Solvent release time through a perforated carrier

RESULT

A bond layer joins a wafer to a carrier with a square array of round holes. Solvent enters through the holes and dissolves the layer outward from each of them. With hole radius a, hole pitch p and an equivalent circle of radius b = p/√π > a, the quasi-steady release time is

t_hole = [ (b²/2) ln(b/a) − (b² − a²)/4 ] / (D β).   (1)

If the carrier has no holes and solvent enters at the rim of a round bond layer of radius R, the release time is

t_edge = R² / (4 D β).   (2)

Here D is the diffusion coefficient of the solvent in the dissolved layer, and β = c₀/N. The concentration c₀ is that of free solvent at the entry boundary. N is the amount of solvent bound at the front per unit volume of bond layer dissolved. Both are in the same units, so β is a pure number.

PREMISES

1. Carrier and wafer are impermeable, and the concentration c is uniform across the thickness of the bond layer. Diffusion is therefore radial and in the plane.

2. A sharp front at radius s(t) separates dissolved from undissolved material. Free solvent has c = 0 at the front and is absent beyond it.

3. At t = 0 the layer directly below each hole is already dissolved, so s(0) = a. From then on c = c₀ at r = a. For edge release, s(0) = R and c = c₀ at r = R.

4. Dissolving a unit volume binds the amount N of solvent, which no longer diffuses. D, c₀ and N are constant, and there is no flow or change of volume.

5. Diffusion is quasi-steady: at each instant c has the steady profile that belongs to the present front position.

6. Each square cell of area p² is replaced by a circle of equal area, πb² = p². Release means that the front has reached r = b, or r = 0 for edge release.

PROOF FOR A HOLE

Step 1, the profile. In a steady state the same amount of solvent per unit time and unit layer thickness, Q, crosses every circle between a and s:

Q = −2πr D dc/dr.

Dividing by r and integrating from a, where c = c₀, gives

c(r) = c₀ − [Q/(2πD)] ln(r/a).

The condition c(s) = 0 fixes the supply rate,

Q = 2πD c₀ / ln(s/a),

and the profile becomes c(r) = c₀ ln(s/r)/ln(s/a).

Step 2, the front. An advance ds dissolves the volume 2πs ds per unit thickness and binds the amount 2πs N ds. This equals the supply Q dt:

2πs N ds = 2πD c₀ dt / ln(s/a).

With β = c₀/N,

s ln(s/a) ds = D β dt.   (3)

Step 3, the integral. Integration by parts gives

∫ s ln(s/a) ds = (s²/2) ln(s/a) − ∫ (s/2) ds = (s²/2) ln(s/a) − s²/4.

Between the limits a and s the logarithm vanishes at the lower one. The time at which the front reaches s is therefore t(s) = F(s)/(Dβ), with

F(s) = (s²/2) ln(s/a) − (s² − a²)/4.   (4)

Setting s = b gives (1).

PROOF FOR THE EDGE

The solvent now moves inward, and the steady profile between s and R is c(r) = c₀ ln(r/s)/ln(R/s). The inward supply per unit thickness is

Q = 2πr D dc/dr = 2πD c₀ / ln(R/s).

The front radius decreases, so the balance reads −2πs N ds = Q dt, or

−s ln(R/s) ds = D β dt.

Integrating from R down to s gives

D β t = R²/4 − s²/4 − (s²/2) ln(R/s).

As s → 0, both s² and s² ln(R/s) tend to zero. What remains is D β t = R²/4, which is (2).

BOUND ON THE QUASI-STEADY ERROR

Drop premise 5 and keep the others. Then c obeys the full radial diffusion equation

r ∂c/∂t = D ∂/∂r (r ∂c/∂r),

with the front condition N ds/dt = −D ∂c/∂r at r = s. Multiply the diffusion equation by ln(r/a) and integrate from a to s. Two integrations by parts, with c(a) = c₀ and c(s) = 0, turn the right side into

D s ln(s/a) (∂c/∂r at s) + D c₀ = −N s ln(s/a) ds/dt + D c₀.

On the left, the time derivative can be taken outside the integral, because c vanishes at the moving limit. Integrating over time and dividing by N gives

D β t = F(s) + ∫ₐˢ r ln(r/a) (c/N) dr.   (5)

By the maximum principle c lies between 0 and c₀, so c/N lies between 0 and β. The last integral therefore lies between 0 and βF(s). Hence the time t from the full diffusion equation satisfies

F(s)/(Dβ) ≤ t ≤ (1 + β) F(s)/(Dβ).

The quasi-steady time is a lower bound, and the full time exceeds it by at most the fraction β. The weight ln(R/r) in place of ln(r/a) gives the same bounds for edge release.

CONSEQUENCES

Ratio of the two times. Dividing (2) by (1) removes D and β:

t_edge/t_hole = R² / [2b² ln(b/a) − (b² − a²)].   (6)

The gain from perforation thus depends on geometry alone within the quasi-steady model.

Hole size. At fixed b, the derivative of F(b) with respect to a is −(b² − a²)/(2a). It is negative for a < b, so wider holes shorten the release.

Pitch. At a fixed ratio a/b, F(b) is proportional to b², so doubling both pitch and hole radius makes the release four times as long.

Narrow ring. For b − a much smaller than a, ln(s/a) in (3) tends to (s − a)/a, and F(b) tends to (b − a)²/2. This is the law of a plane front, t = (b − a)²/(2Dβ).

First contact of fronts. Free solvent is absent beyond each front, so neighbouring holes do not influence one another until their fronts touch at s = p/2. Up to that moment (4) applies to the square array without premise 6. The circles then cover the fraction π/4 of the area. The equivalent circle enters through the treatment of the remaining area.

NUMERICAL ILLUSTRATION

A silicon carrier of radius 150 mm has holes of diameter 100 µm on a square pitch of 500 µm. The bond layer is a model polymer with an assumed diffusion coefficient D = 10⁻¹⁰ m²/s and an assumed ratio β = 0.1. The times below are therefore those of the model.

The radii are

a = 50 µm,
b = p/√π = 282.1 µm.

The geometric factor is

F(b) = (b²/2) ln(b/a) − (b² − a²)/4 = 4.96 × 10⁴ µm².

Dividing by Dβ = 10 µm²/s gives

t_hole = 4960 s, or 82.6 minutes.

Release becomes faster as the holes widen and slower as the pitch grows, and a given widening saves the most time when the holes are small. The curves show t_hole from (1) against the hole diameter for pitches of 400, 500 and 600 µm, with D = 10⁻¹⁰ m²/s and β = 0.1 held fixed.

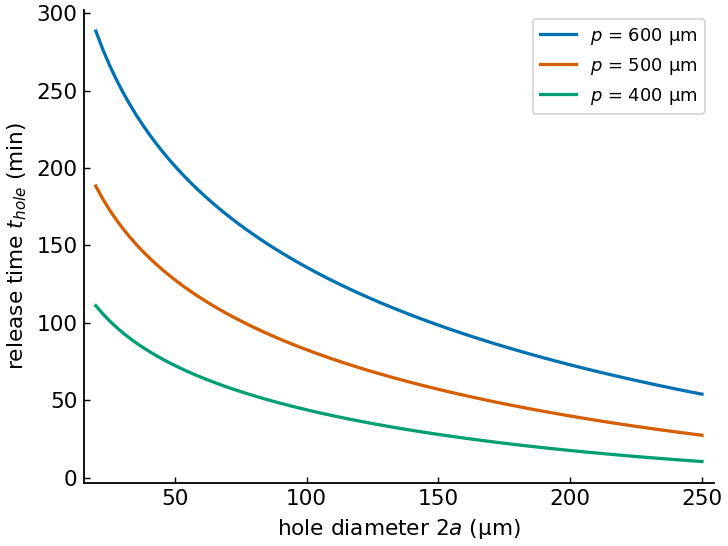

The fronts of neighbouring holes first touch after 58.8 minutes, when 78.5 % of the area is cleared. With the full diffusion equation, the release time of the equivalent circle lies between 82.6 and 90.9 minutes.

Without holes, the same layer releases from its edge in

t_edge = R²/(4Dβ) = 5.62 × 10⁸ s, or 6510 days.

The perforation shortens the quasi-steady release time by the factor t_edge/t_hole = 1.13 × 10⁵.